\section*{Steady water profile beneath a polished oxide surface}

Polishing strips hydrated glass from the surface while water diffuses in from the slurry. In steady state the two balance, and a single interior plane is enough to find the profile.

\subsection*{Premises and signs}

A PECVD TEOS oxide is polished in a ceria slurry at a constant removal rate $V>0$ (thickness per time). Depth $x$ is measured into the oxide from the receding surface, so in this frame the glass moves towards $x=0$ at speed $V$. $C(x)$ is the number of water molecules per volume taken up from the slurry. The model assumes:
\begin{itemize}
\item constant diffusivity $D$ and no reaction that binds or consumes water;
\item a fixed content $C(0)=C_s$ on the oxide side of the surface;
\item a film treated as infinitely thick, with $C$ and $dC/dx$ vanishing at great depth.
\end{itemize}
The flux, counted positive into the oxide, is
\begin{equation}
J=-D\frac{dC}{dx}-VC .
\end{equation}
In steady state $J$ is the same at every depth. It vanishes deep in the film, so $J=0$ everywhere.

\subsection*{Model with one unknown}

Place one plane at depth $a$, with unknown content $C_1=C(a)$, and let $P=Va/D$. For any constant $J$, multiplying the flux equation by $e^{Vx/D}$ gives
\begin{equation}
\frac{d}{dx}\left(C\,e^{Vx/D}\right)=-\frac{J}{D}\,e^{Vx/D}.
\end{equation}
Integration from $0$ to $a$ turns this into an exchange law between the two planes:
\begin{equation}
J=k_{\rm in}C_s-k_{\rm out}C_1,\qquad
k_{\rm in}=\frac{V}{e^{P}-1},\qquad
k_{\rm out}=\frac{V e^{P}}{e^{P}-1}.
\end{equation}
Setting $J=0$ gives
\begin{equation}
C_1=C_s\frac{k_{\rm in}}{k_{\rm out}}=C_s\,e^{-Va/D}.
\end{equation}

The water per area follows by integrating $J=0$ over depth, first above the plane and then below it:
\begin{equation}
M_1=\frac{D}{V}(C_s-C_1),\qquad M_2=\frac{D}{V}\,C_1,\qquad
M_1+M_2=\frac{C_sD}{V}.
\end{equation}
The sum does not depend on where the plane was placed.

\subsection*{General statement}

Since $a$ is arbitrary, it may be renamed $x$:
\begin{equation}
C(x)=C_s\,e^{-Vx/D},\qquad \int_0^\infty C\,dx=\frac{C_sD}{V}.
\end{equation}
The hydrated depth $D/V$ is the depth at which $C$ has fallen to $C_s/e$. At fixed $C_s$ and $D$, doubling the removal rate halves both this depth and the inventory.

\subsection*{Numbers}

Take $V=$ 5 nm/s and a plane at $a=$ 3 nm, with assumed values $D=$ 10 nm$^2$/s and $C_s=$ 10²¹ cm$^{-3}$. Then $P=$ 1.50 and $D/V=$ 2 nm. The results below belong to this model.

\begin{center}
\begin{tabular}{lll}
Quantity & One-plane model & General profile \\ \hline
$C(a)$ (cm$^{-3}$) & 2.23 × 10²⁰ & 2.23 × 10²⁰ \\
Water above $a$ (cm$^{-2}$) & 1.55 × 10¹⁴ & 1.55 × 10¹⁴ \\
Water below $a$ (cm$^{-2}$) & 4.46 × 10¹³ & 4.46 × 10¹³ \\
Total (cm$^{-2}$) & 2.00 × 10¹⁴ & 2.00 × 10¹⁴ \\
\end{tabular}
\end{center}

The first column uses the exchange rates and the slab balances; the second uses the exponential and its integrals. They agree because the exchange law integrates the flux equation without approximation.

At the surface, removal carries away $VC_s=$ 5.00 × 10¹⁴ molecules per cm$^2$ and second. Since $J=0$, inward diffusion supplies the same amount.

Doubling the removal rate at fixed $C_s$ and $D$ halves the hydrated depth $D/V$, as the plotted profiles $C(x)=C_s\,e^{-Vx/D}$ show for $V=$ 5 nm/s and 10 nm/s, with $D=$ 10 nm$^2$/s and $C_s=$ 10²¹ cm$^{-3}$ held fixed. Both curves start from the same surface content, but they fall to $C_s/e$ at depths of 2.0 nm and 1.0 nm, respectively.

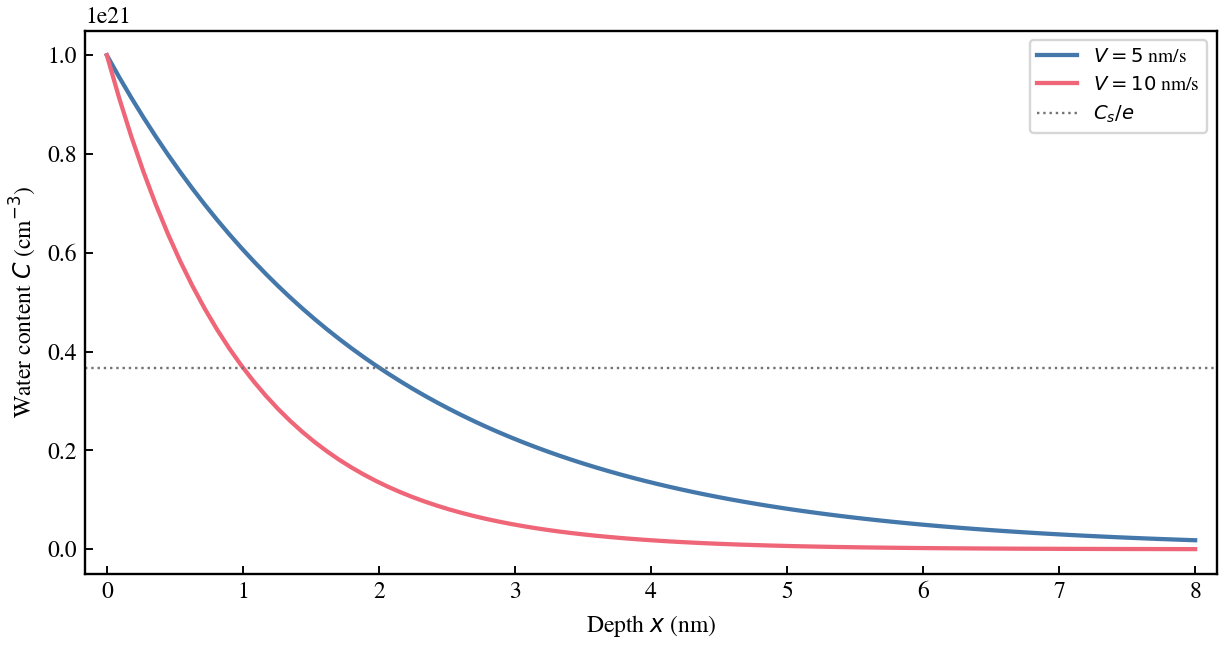

